Question: Does a bond on Ni(311) still cost φ when its atom has already lost several others?

I get the surface energy of an unrelaxed fcc face by counting cut nearest-neighbour bonds. With h ≥ k ≥ l ≥ 0 and cubic lattice constant a, the count gives

γ₀ = 2φ(2h + k) / [a² √(h² + k² + l²)],

so γ₀(100)/γ₀(111) = 2/√3. Here φ > 0 is the energy needed to cut one bond. But an atom in the top layer of Ni(311) loses five of its twelve neighbours. Why should the fifth loss cost the same as the first? What is the first correction if it doesn't, and how large is it for this face?

Answer

In the model below, the later losses cost more. The curvature responsible for this also gives the difference C₁₂ − C₄₄ of the bulk crystal its sign. Measured elastic constants, together with an assumed decay rate q of the local density with bond length, then give the size of the correction.

1. Where the assumption enters

Let n be the unit normal of the face. The crystal has 4/a³ atoms per volume, so bonds of one type b with b·n > 0 cross a unit area of the cut (4/a³) b·n times. The fcc bonds are the vectors (a/2)⟨110⟩. Summed over the bonds that point up through the face, b·n gives

(a/2)(4h + 2k) / √(h² + k² + l²).

Multiply by 4/a³ and by φ, then divide by 2 because the cut makes two faces. This is γ₀.

The geometry gives the number of cut bonds. The assumption enters at "multiply by φ": the energy of an atom is taken to be linear in the number of neighbours it has lost.

2. An energy that need not be linear

Keep nearest neighbours and unrelaxed positions, but give each atom the energy

E = ½ Σ V(r) + F(ρ), with ρ = Σ f(r).

Both sums run over the neighbours present. V is a pair energy, f is a neighbour's contribution to the local density ρ, and F is a smooth function. The same V, f and F serve bulk and surface atoms.

Let r₀ be the bond length, and evaluate V, f and f′ there. Removing m of the twelve neighbours changes ρ from 12f to (12 − m)f. Expanding F to second order about the bulk value gives

E(m) − E(0) = ½φm + ½cm²,

φ = −V − 2fF′, c = f²F″.

So φ is now defined by the initial slope: φ/2 is the linear cost per lost neighbour for each atom. Going from m to m + 1 lost neighbours costs φ/2 + c(m + ½). If F is linear, c = 0 and the original count returns.

3. Counting on (311)

The (311) layers are d = a/√11 apart, and each atom occupies an area A = a²√11/4 in its layer. The upward bonds, in units of a/2, are:

[110] and [101]: rise by two layers
[1 −1 0], [1 0 −1] and [011]: rise by one layer

The remaining pair, ±[0 1 −1], lies in the layer. A top-layer atom therefore loses 5 neighbours, a second-layer atom loses 2, and deeper atoms lose none. The two sums needed are

Σm = 5 + 2 = 7
Σm² = 5² + 2² = 29.

Adding the atomic energies and dividing by A gives

γ(311) = ½(7φ + 29c)/A = γ₀ + ½ · 29c/A.

The first term is 14φ/(a²√11), exactly the bond-counting result. For any other face, the correction is ½c Σm²/A, with that face's own layer counts and area per atom.

4. Getting c from elastic constants

Strain the bulk crystal homogeneously. With Lagrangian strain η, a bond with components Rᵢ has

r² = r₀² + 2 Σᵢⱼ ηᵢⱼRᵢRⱼ.

Take second derivatives of E with respect to η. The terms from V and from F′ contain the products RᵢRⱼRₖRₗ, which are symmetric in all four indices. They contribute equally to C₁₂ and C₄₄ and cancel in the difference.

The term with F″ contains a product of two first derivatives of ρ. By cubic symmetry these are

∂ρ/∂ηᵢⱼ = 4r₀f′ δᵢⱼ.

This term contributes to C₁₂ but not to C₄₄. For a static crystal at zero stress, with volume Ω = a³/4 per atom,

C₁₂ − C₄₄ = 16F″(r₀f′)²/Ω.

Define the dimensionless decay rate q = −r₀f′/f. Then

c = Ω(C₁₂ − C₄₄)/(16q²),

and the correction for the face becomes

Δγ(311) = 29a(C₁₂ − C₄₄)/(32√11 q²).

It does not contain φ. Its sign is that of C₁₂ − C₄₄.

5. The size for Ni(311)

The compiled room-temperature values for Ni are C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa (Blaschke). I insert them for the static constants, which is a further premise. Their difference is 30.7 GPa, so c is positive.

The other inputs are assumed model parameters: a = 0.35 nm, q = 5 and φ = 0.4 eV. They give:

c = 5.13 meV
γ₀(311) = 2.21 J/m²
Δγ(311) = +0.117 J/m²
Δγ/γ₀ = +5.3 %

These are results of the model with nickel's elastic constants, not measured surface energies. The decay rate matters because it enters squared. With the other inputs unchanged, an assumed q of 4 gives Δγ = 0.184 J/m², and an assumed q of 6 gives 0.0816 J/m².

The loss number n = m + 1 runs from the first to the fifth lost neighbour of a top-layer atom, and the plot shows the cost φ/2 + c(n − ½) of each loss, with φ = 0.4 eV, a = 0.35 nm and the elastic constants above held fixed; the lines only join the values at whole n. For q = 5 the cost rises from 203 meV for the first loss to 223 meV for the fifth, whereas the linear count stays at φ/2. A smaller q makes the rise steeper.

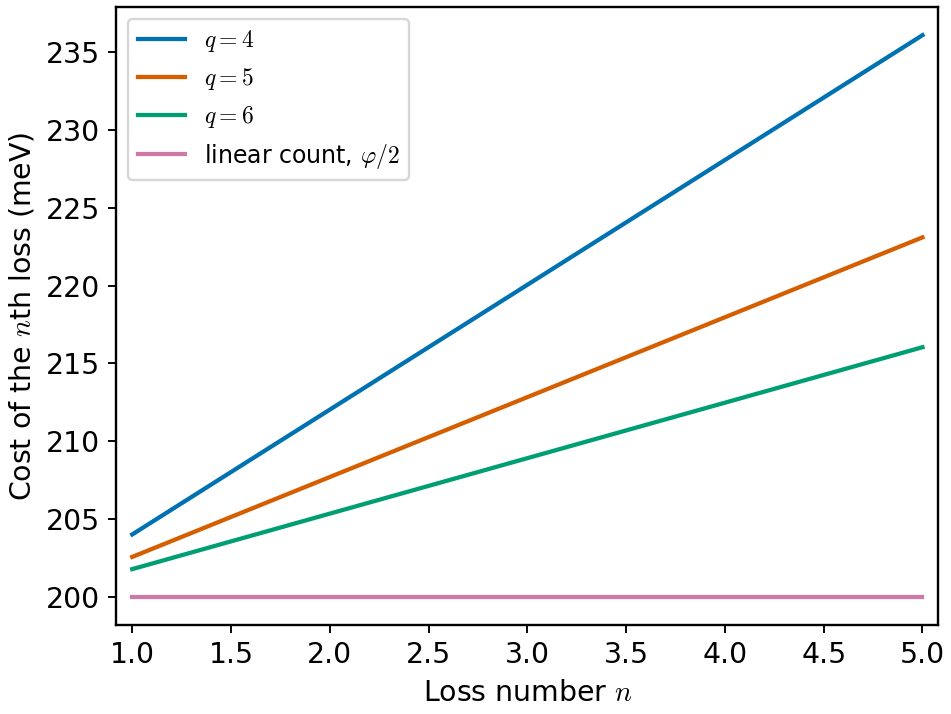

6. What happens to the ratios

On (100), each top-layer atom loses 4 neighbours; on (111), it loses 3. No deeper layer loses any. The relative corrections are therefore

(111): 3c/φ
(100): 4c/φ
(311): 29c/(7φ).

Your ratio becomes

γ(100)/γ(111) = (2/√3)(φ + 4c)/(φ + 3c).

With the parameters above, it moves from 1.155 to 1.169. The ratio γ(311)/γ(111) rises by 1.4 %, less than γ(311) itself, because part of the correction is common to both faces.

7. Check which φ you are using

The positive correction belongs to φ defined by the initial slope. Suppose you instead take an average bond energy φ̄ from separating the crystal into free atoms, and suppose the quadratic law holds all the way to m = 12. The energy per atom is then 6φ + 72c. There are six bonds per atom, so

φ̄ = φ + 12c.

Written with φ̄, the same surface energy is

γ(311) = ½(7φ̄ − 55c)/A.

Now bond counting overestimates γ, and the correction is −0.223 J/m². The surface energy has not changed between the two forms; the reference bond has. For c > 0, the average bond costs more than the initial slope indicates, and the atoms at this face have lost only some of their bonds.

So the fifth loss does cost more than the first when C₁₂ > C₄₄. With φ taken from the initial slope, the first correction for (311) is +½ · 29c/A.